\textbf{Question.} I am modelling a NiGe film, 10 nm thick, on Ge(111) as a row of grains 55 nm wide. I use assumed, isotropic energies: $\gamma_s=1.2$ J/m$^2$ for the free surface, $\gamma_{gb}=0.5$ J/m$^2$ for the grain boundaries, and a low $\gamma_i=0.4$ J/m$^2$ for the interface with the germanium. Will the boundary grooves cut through the film? Which way, and how far, does the critical grain width move if the thickness or one of the energies drops by 20\%? I would expect a still lower interface energy to help, since it favours covering the substrate.

\medskip
\textbf{Answer.} Your film stays continuous, but lowering the interface energy by that amount breaks it. The numbers below belong to the model with your assumed energies, not to NiGe itself.

\textbf{Premises.} The grains are identical, infinitely long strips of width $L$ and mean thickness $h$, with flat vertical boundaries that stay in place. Film and substrate each keep their volume, but both can rearrange, so the top and bottom faces reach their equilibrium shapes. There is no elastic energy, and $\gamma_{gb}<2\gamma_j$ for both faces, $j=s,i$.

The film counts as broken when the upper and lower grooves meet, so that the boundary height $b$ vanishes. This defines the critical width $L_c$. Until then no substrate is bare, so the comparison of bare and covered substrate behind your expectation does not enter.

\textbf{The signs, by reasoning.} A groove saves energy by shortening the boundary and pays for it by enlarging a face.

\begin{itemize}
\item A thinner film has a smaller $L_c$. The energies supply no length, so $L_c\propto h$.
\item A lower $\gamma_{gb}$ reduces the saving. The grooves become shallower and $L_c$ rises.
\item A lower $\gamma_s$ or $\gamma_i$ reduces the price. That groove deepens and $L_c$ falls.
\item Scaling all three energies together leaves the balance, and hence $L_c$, unchanged.
\end{itemize}

\textbf{The critical width.} With isotropic energy and a uniform chemical potential, each face has constant curvature and is a circular arc. Let $\theta_j$ be its angle to the film plane at the groove root. The arc has radius $L/(2\sin\theta_j)$ and length $L\theta_j/\sin\theta_j$. The area between arc and chord is $L^2f(\theta_j)$, where
\begin{equation}
f(\theta)=\frac{\theta-\sin\theta\cos\theta}{4\sin^2\theta}.
\end{equation}
A grain consists of a rectangle $bL$ and two such segments. Its area is $hL$, so with $f_j=f(\theta_j)$,
\begin{equation}
b=h-L(f_s+f_i).
\label{eq:b}
\end{equation}
The energy per grain and unit length is $E=\gamma_{gb}b+L\sum_j\gamma_j\theta_j/\sin\theta_j$. Inserting \eqref{eq:b} and differentiating gives
\begin{equation}
\frac{\partial E}{\partial\theta_j}
=L\,\frac{\sin\theta_j-\theta_j\cos\theta_j}{\sin^3\theta_j}
\left(\gamma_j\sin\theta_j-\frac{\gamma_{gb}}{2}\right).
\end{equation}
The fraction is positive for $0<\theta_j<\pi/2$, so the minimum lies at
\begin{equation}
\sin\theta_j=x_j\equiv\frac{\gamma_{gb}}{2\gamma_j}.
\label{eq:angle}
\end{equation}
By \eqref{eq:b}, the film breaks when $h/L\le f_s+f_i$, that is, when
\begin{equation}
L\ge L_c=\frac{h}{f_s+f_i}.
\label{eq:Lc}
\end{equation}
Your values give $\theta_s=12.0^\circ$, $\theta_i=38.7^\circ$, $f_s=0.0352$ and $f_i=0.120$. Hence $L_c=64.5$ nm, and your grains keep a boundary of height $b=h(1-L/L_c)=1.47$ nm.

\textbf{The sizes.} Since $\theta-\sin\theta\cos\theta=2\int_0^\theta\sin^2\varphi\,d\varphi$, the substitution $\sin\varphi=xv$ with $x=\sin\theta$ gives
\begin{equation}
f=\frac{x}{2}\int_0^1\frac{v^2\,dv}{\sqrt{1-x^2v^2}}
=\frac{x}{6}+\frac{x^3}{20}+\dots
\end{equation}
Every coefficient of this binomial expansion is positive. Therefore $x\,df/dx=\tfrac12\tan\theta-2f$ is larger than $f$ and increases with $x$. The logarithmic differential of \eqref{eq:Lc} is
\begin{equation}
d\ln L_c=d\ln h+S_s\,d\ln\gamma_s+S_i\,d\ln\gamma_i-(S_s+S_i)\,d\ln\gamma_{gb},
\label{eq:response}
\end{equation}
with the sensitivities
\begin{equation}
S_j=\frac{\tfrac12\tan\theta_j-2f_j}{f_s+f_i}.
\end{equation}
Both are positive, which confirms the signs above. The face with the lower energy has the larger $x_j$ and thus the larger sensitivity: here $S_i=1.04$ against $S_s=0.233$. Moreover $S_s+S_i>1$, so a small fractional change of $\gamma_{gb}$ moves $L_c$ more than the same change of $h$, $\gamma_s$ or $\gamma_i$.

In the table each listed quantity is lowered by 20\%. The linear estimate uses \eqref{eq:response} with each affected differential set to $-0.20$. The full change comes from \eqref{eq:angle} and \eqref{eq:Lc}, and $b$ refers to your 55 nm grains.

\begin{center}
\begin{tabular}{lcccc}
\hline
Lowered & Linear (\%) & Full (\%) & $L_c$ (nm) & $b$ (nm)\\
\hline
$h$ & $-20.0$ & $-20.0$ & 51.6 & broken\\
$\gamma_s$ & $-4.7$ & $-5.6$ & 60.9 & 0.97\\
$\gamma_i$ & $-20.7$ & $-23.5$ & 49.3 & broken\\
$\gamma_{gb}$ & $+25.4$ & $+30.7$ & 84.3 & 3.48\\
$\gamma_i$ and $\gamma_{gb}$ & $+4.7$ & $+4.9$ & 67.6 & 1.87\\
all three energies & $0$ & $0$ & 64.5 & 1.47\\
\hline
\end{tabular}
\end{center}

To restore the original $L_c$ after lowering $\gamma_i$ alone, you would have to thicken the film to 13.1 nm. If $\gamma_{gb}$ falls in proportion to $\gamma_i$, the lower groove is unchanged, and the gain in that row comes from the shallower surface groove.

The critical width $L_c$ is plotted against a factor that multiplies one of $h$, $\gamma_s$, $\gamma_i$ and $\gamma_{gb}$, while the other three keep your values. The film is broken wherever a curve lies below your grain width of 55 nm. The curves for $h$ and $\gamma_i$ cross that line before the drop reaches 20\%, whereas the one for $\gamma_s$ stays above it over the range shown, and only a lower $\gamma_{gb}$ widens the margin.

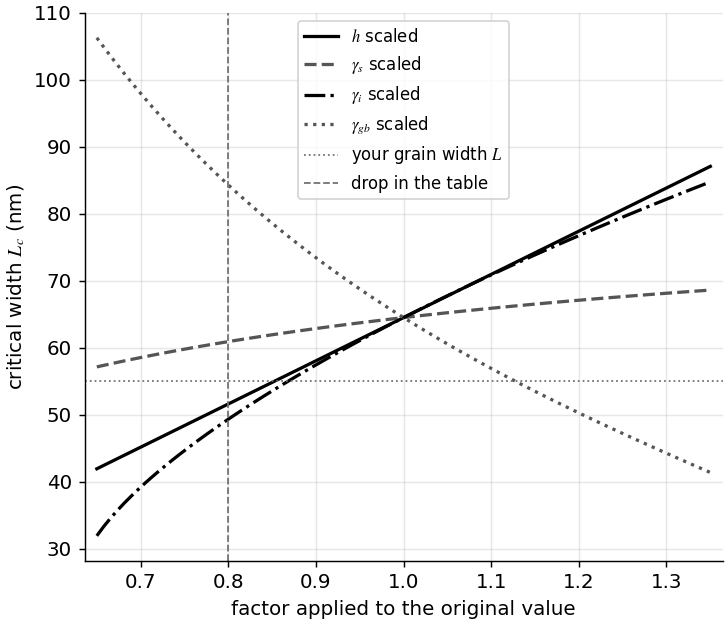

\textbf{Holding the interface flat.} Now change a premise and constrain the interface to remain a plane. The lower groove disappears, so $L_c$ must rise. Equation \eqref{eq:angle} still fixes $\theta_s$, while $f_i=0$, which gives
\begin{equation}
L_c^{\mathrm{flat}}=\frac{h}{f_s}=\left(1+\frac{f_i}{f_s}\right)L_c .
\end{equation}
This is 284 nm, or 4.41 times the original value, and it is independent of $\gamma_i$. At fixed $\gamma_s$ and $\gamma_{gb}$, a lower interface energy thus reduces the critical width when the interface can curve, and leaves it unchanged when the interface is held flat.